THERMAL DOSE LAW FOR BAKE SCHEDULES: A WALL OF THREE PLANES

1. Statement and premises

Flat chamber wall, thickness L, dissolved hydrogen.
– Start: uniform concentration c₀ (atoms per volume).
– Both faces are kept empty: an atom that reaches a face leaves.
– The temperature T(t) is uniform across the wall.
– Hydrogen moves by diffusion with coefficient D(T), without traps or sources.

Thermal dose: F(t) = ∫₀ᵗ D(T(t′)) dt′, an area.

Claims:
(a) The concentration profile at time t is fixed by F(t), whatever the temperature history.
(b) As F/L² grows, the outward flux through each face at service temperature Ts approaches
J = (4c₀D(Ts)/L) exp(−π²F/L²).

J counts atoms per area and time through one face; the two faces together release 2J. F includes all dose up to the moment at which J is taken.

2. Three planes

Put atoms on planes at x = a, 2a, 3a, with the faces at 0 and 4a. Hence L = 4a. Let n₁, n₂, n₃ be the atoms per area of each plane, divided by a. An atom hops to each neighbouring plane at rate k(T):

dn₁/dt = k (n₂ − 2n₁)
dn₂/dt = k (n₁ − 2n₂ + n₃)
dn₃/dt = k (n₂ − 2n₃)

For a smooth profile n(x), k[n(x+a) − 2n(x) + n(x−a)] = ka² n″ + terms of order ka⁴. So D = ka².

Why three:
– One plane has one decay mode.
– Two planes with n₁ = n₂ = n obey dn/dt = −kn. The uniform start is itself a mode.
– Three planes with a uniform start hold two modes, as section 4 shows. This is the smallest number for which the approach to a single late mode can be seen.

3. The dose replaces time

Write n for the column (n₁, n₂, n₃) and A for the matrix with −2 on the diagonal and 1 beside it. Then dn/dt = k(T(t)) A n. Temperature enters through one scalar factor. Define

τ = ∫₀ᵗ k dt′ = F/a² = 16F/L².

Since dτ = k dt,

dn/dτ = A n, so n = exp(Aτ) n(0).

No temperature is left in this equation. Two histories with equal F give equal n₁, n₂, n₃. This is claim (a) for the model.

The same step works in the continuum. From ∂c/∂t = D(T(t)) ∂²c/∂x² follows ∂c/∂F = ∂²c/∂x², with the same empty faces and the same start.

4. Closed solution

Set λ = 2 − √2 and μ = 2 + √2. Then λ + μ = 4 and λμ = 2.

Modes of A:
(1, √2, 1) decays as exp(−λτ)
(1, 0, −1) decays as exp(−2τ)
(1, −√2, 1) decays as exp(−μτ)

The uniform start is symmetric, so the middle mode is absent. Solve (1, 1, 1) = α(1, √2, 1) + β(1, −√2, 1):
α + β = 1 and α − β = 1/√2, hence α = μ/4 and β = λ/4.

n₁/c₀ = n₃/c₀ = [μ exp(−λτ) + λ exp(−μτ)]/4
n₂/c₀ = √2 [μ exp(−λτ) − λ exp(−μτ)]/4

Content per area, S = a(n₁ + n₂ + n₃):

S = (ac₀/4) [μ² exp(−λτ) + λ² exp(−μτ)]

At τ = 0 this is 3ac₀, because μ² + λ² = 12. Its slope is dS/dτ = −2an₁, which is the loss through two faces. Since n₁ > 0, S falls strictly with τ. Thus the state also fixes the dose: equal states mean equal F.

5. Flux per face

Plane 1 holds an₁ atoms per area, and each leaves through its face at rate k. So J = kan₁ = Dn₁/a = 4Dn₁/L. With the solution for n₁:

J = (c₀D(T)/L) [μ exp(−λτ) + λ exp(−μτ)], τ = 16F/L².

The state carries the dose. The factor D(T) carries the temperature at which the flux is taken. Two walls with equal F but different present temperatures have equal profiles and fluxes in the ratio of their D.

The second term divided by the first is (λ/μ) exp(−2√2 τ), which tends to zero. The late flux at service temperature is therefore

J → (4c₀D(Ts)/L) (μ/4) exp(−16λF/L²).

This has the form of claim (b), with μ/4 = 0.8536 in place of 1, and 16λ = 9.373 in place of π² = 9.870.

6. Numbers for one bake

Model of a stainless steel chamber wall: L = 2 mm, baked at Tb = 520 K for 48 h, then used at Ts = 295 K. Diffusion follows D = D₀ exp(−E/k_BT), with assumed D₀ = 5 × 10⁻⁷ m²/s and assumed E = 0.5 eV. The start concentration is an assumed c₀ = 5 × 10¹⁸ cm⁻³. All results below belong to this model. Heating and cooling times are zero until section 8.

D(Tb) = 7.13 × 10⁻¹² m²/s
D(Ts) = 1.44 × 10⁻¹⁵ m²/s
F = 1.23 mm²
F/L² = 0.308
τ = 4.93

State during the bake:

hours | τ | n₁/c₀ | n₂/c₀ | S/(3ac₀)
0 | 0 | 1 | 1 | 1
12 | 1.23 | 0.417 | 0.584 | 0.472
24 | 2.46 | 0.202 | 0.285 | 0.229
48 | 4.93 | 0.0476 | 0.0673 | 0.0542

The column n₁/c₀ is also J divided by 4c₀D/L.

At the end of the bake the fast term is 1.5 × 10⁻⁷ of the slow one. After cooling to Ts:

three planes: J = 6.83 × 10⁷ atoms/(cm² s)
claim (b): J = 6.87 × 10⁷ atoms/(cm² s)

7. Same dose, different schedules

For two isothermal bakes, equal dose means D(T₁)t₁ = D(T₂)t₂, so

t₂ = t₁ exp[(E/k_B)(1/T₂ − 1/T₁)].

The bake of section 6 done at 480 K takes 122 h.

Now split it. Hold 480 K for 60 h, then 520 K for the time that completes the dose. That time is 24.3 h. Compare three schedules:

P: 48 h at 520 K
Q: 60 h at 480 K, then 24.3 h at 520 K
R: the steps of Q in reverse order

The propagators are exp(Aτ), exp(Aτ_b)exp(Aτ_a) and exp(Aτ_a)exp(Aτ_b), where τ_a belongs to the cooler step and τ_b to the hotter one. Both factors are functions of the same matrix A, so they commute, and τ_a + τ_b = τ. The final values are:

schedule | n₁/c₀ | n₂/c₀
P | 0.047603 | 0.067321
Q | 0.047603 | 0.067321
R | 0.047603 | 0.067321

During the schedules Q and R pass through the same sequence of states as P. They pass through it at other speeds.

8. Ramps

Let T rise linearly from Ts to Tb in a time t_r. Put θ = E/k_B and Ei(−z) = −∫_z^∞ exp(−s)/s ds for z > 0. The function

G(T) = T exp(−θ/T) + θ Ei(−θ/T)

has derivative exp(−θ/T): the first term gives (1 + θ/T) exp(−θ/T), the second gives −(θ/T) exp(−θ/T). So the ramp adds the dose D(Tb) g t_r with

g = exp(θ/Tb) [G(Tb) − G(Ts)]/(Tb − Ts).

A linear ramp down over the same time adds the same dose, since the integral has the same values in reverse order.

For t_r = 6 h, g = 0.177. Each ramp counts as 1.06 h at 520 K. With both ramps the bake counts as 50.1 h at 520 K, and the factor exp(−π²F/L²) changes from 0.0479 to 0.0418.

9. From three planes to the continuum

Take M − 1 planes with spacing a = L/M. Three planes are M = 4. The identity sin(y+δ) + sin(y−δ) = 2 sin y cos δ shows that sin(πmj/M), with j the plane number and m = 1, …, M − 1, is a mode. It decays at the rate 4 sin²(πm/2M) per unit τ, where τ = M²F/L².

The sum of sin²(πmj/M) over all planes is M/2. The sum of sin(πmj/M) is cot(πm/2M) for odd m and zero for even m. The uniform start therefore holds odd mode m with coefficient (2c₀/M) cot(πm/2M). Its share of n₁ at τ = 0 is

(2c₀/M) cot(πm/2M) sin(πm/M) = (4c₀/M) cos²(πm/2M).

With J = Dn₁/a = MDn₁/L:

J = (4c₀D/L) Σ cos²(πm/2M) exp[−4M² sin²(πm/2M) F/L²], over odd m < M.

For M = 4 the terms m = 1 and m = 3 are the two terms of section 5.

Limit M → ∞ at fixed F > 0: cos²(πm/2M) → 1 and 4M² sin²(πm/2M) → m²π². On 0 ≤ y ≤ π/2, sin y ≥ 2y/π, so every term is at most exp(−4m²F/L²). The sum of these bounds converges and does not depend on M. The limit may then be taken term by term:

J = (4c₀D/L) Σ exp(−m²π²F/L²), over all odd m.

Direct check with the diffusion equation: the profile

c(x) = Σ (4c₀/mπ) sin(mπx/L) exp(−m²π²F/L²), over odd m,

obeys ∂c/∂F = ∂²c/∂x² term by term, vanishes at both faces and is the sine series of c₀ at F = 0. Its outward flux at x = 0 is D ∂c/∂x, which is the same sum.

The term m = 3 divided by the term m = 1 is exp(−8π²F/L²). At the bake dose this is 2.8 × 10⁻¹¹. As F/L² grows, all terms beyond the first vanish relative to it. Claim (b) follows.

10. Model against general statement

The late flux with M spacings is

J_M = (4c₀D/L) C exp(−BF/L²), C = cos²(π/2M), B = 4M² sin²(π/2M).

The last column is J_M divided by the flux of claim (b), at the dose of section 6.

M | C | B | ratio
2 | 0.5000 | 8.000 | 0.8893
3 | 0.7500 | 9.000 | 0.9803
4 | 0.8536 | 9.373 | 0.9947
8 | 0.9619 | 9.743 | 1.000
16 | 0.9904 | 9.838 | 1.000
∞ | 1 | π² | 1

Three results of the comparison:

– Claim (a) holds for every M, since it rests on the common factor k(T).

– For M = 4 the smaller C lowers the flux and the smaller B raises it. The two effects cancel at F/L² = ln(4/μ)/(π² − 16λ) = 0.319. The bake has F/L² = 0.308. The agreement within 1 percent at this dose is due to the crossing. At twice the dose the ratio is 1.16.

– At F = 0 the three-plane flux is 4c₀D/L. In the continuum sum every term is then 1 and the sum diverges. There 4c₀D/L is the prefactor of the late law, not the starting flux.

The figure compares the flux of three planes and that of the continuum, with all their terms, against claim (b): each is divided by (4c₀D/L) exp(−π²F/L²) at the same c₀, D and L. The continuum flux starts above claim (b) and settles on it well before the bake dose. The three-plane flux lies below at first, crosses claim (b) at F/L² = 0.319, close to the bake dose, and then moves away above it.

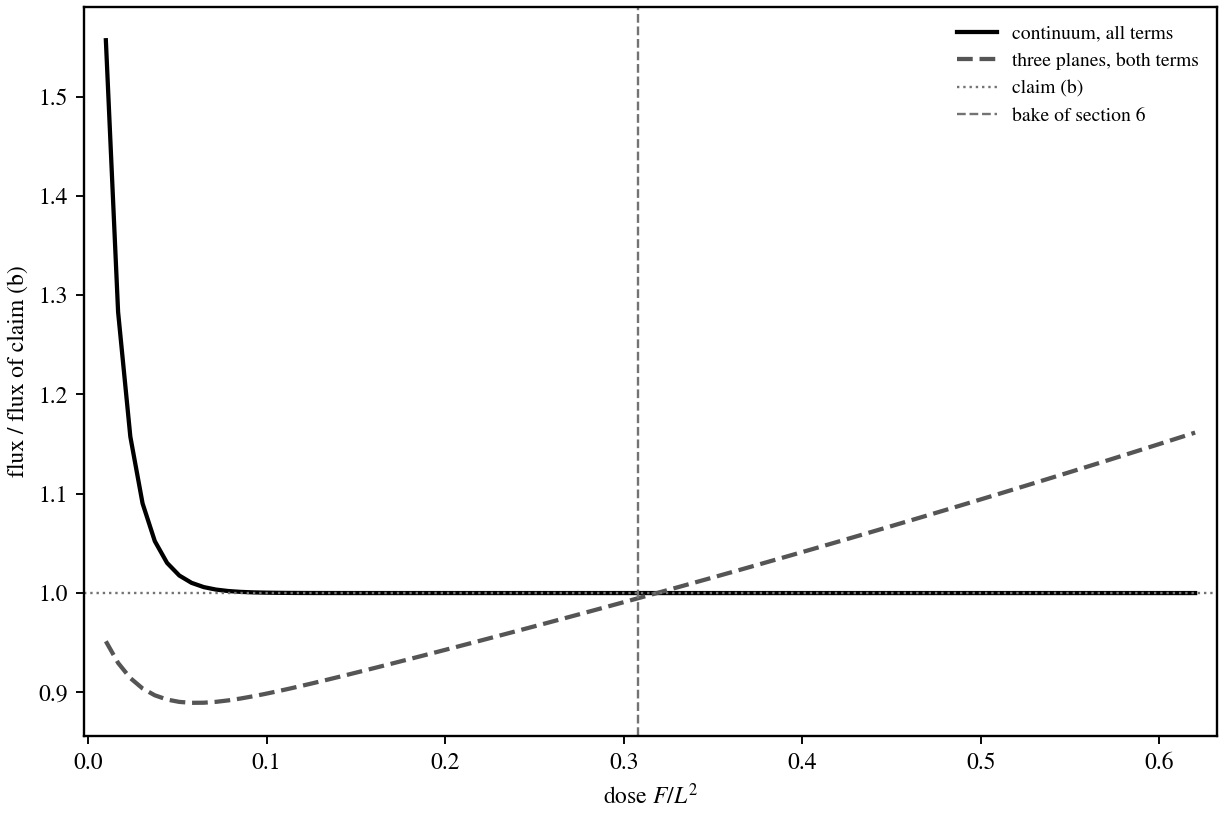

11. Where the common factor is needed

Let atoms leave plane 1 through the face at a rate k_s(T) instead of k(T), and likewise plane 3. Then

dn₁/dτ = n₂ − (1 + k_s/k) n₁.

From the uniform start, each face at first releases ac₀k_s/k atoms per area and unit τ. Two temperatures with different k_s/k release different amounts at the same small τ. F alone then no longer fixes the state. If k_s/k is the same at all temperatures, the matrix is constant again and claim (a) returns, with other decay rates.

12. Problems

Problem 1. How long must the wall of section 6 be held at 520 K, without ramps, to bring J at service temperature to 0.001 of 4c₀D(Ts)/L?
Solution. Claim (b) gives t = L² ln(1/q)/(π²D(Tb)), with q the wanted fraction: 109 h. The late law of three planes gives t = L² ln(μ/4q)/(16λD(Tb)): 112 h.

Problem 2. After the bake of section 6 the chamber stays at 295 K for 8760 h. By what factor does J change?
Solution. The dose grows by D(Ts)t. Claim (b) gives the factor exp(−π²D(Ts)t/L²) = 0.894. Three planes give exp(−16λD(Ts)t/L²) = 0.899.

Problem 3. A bake spends equal times at 480 K and 520 K. Is its dose that of a bake of the same total length at the mean temperature?
Solution. No. The second derivative of exp(−θ/T) is (θ/T⁴)(θ − 2T) exp(−θ/T), positive for T < θ/2 = 2900 K. D(T) is convex there, so the mean of D exceeds D at the mean temperature. The ratio is 1.09. Schedules are averaged over D, not over T.

Problem 4. Show that three planes release their whole content as τ → ∞.
Solution. The loss is ∫₀^∞ 2an₁ dτ = (ac₀/2)(μ/λ + λ/μ) = (ac₀/2)(μ² + λ²)/(λμ) = 3ac₀, the starting content.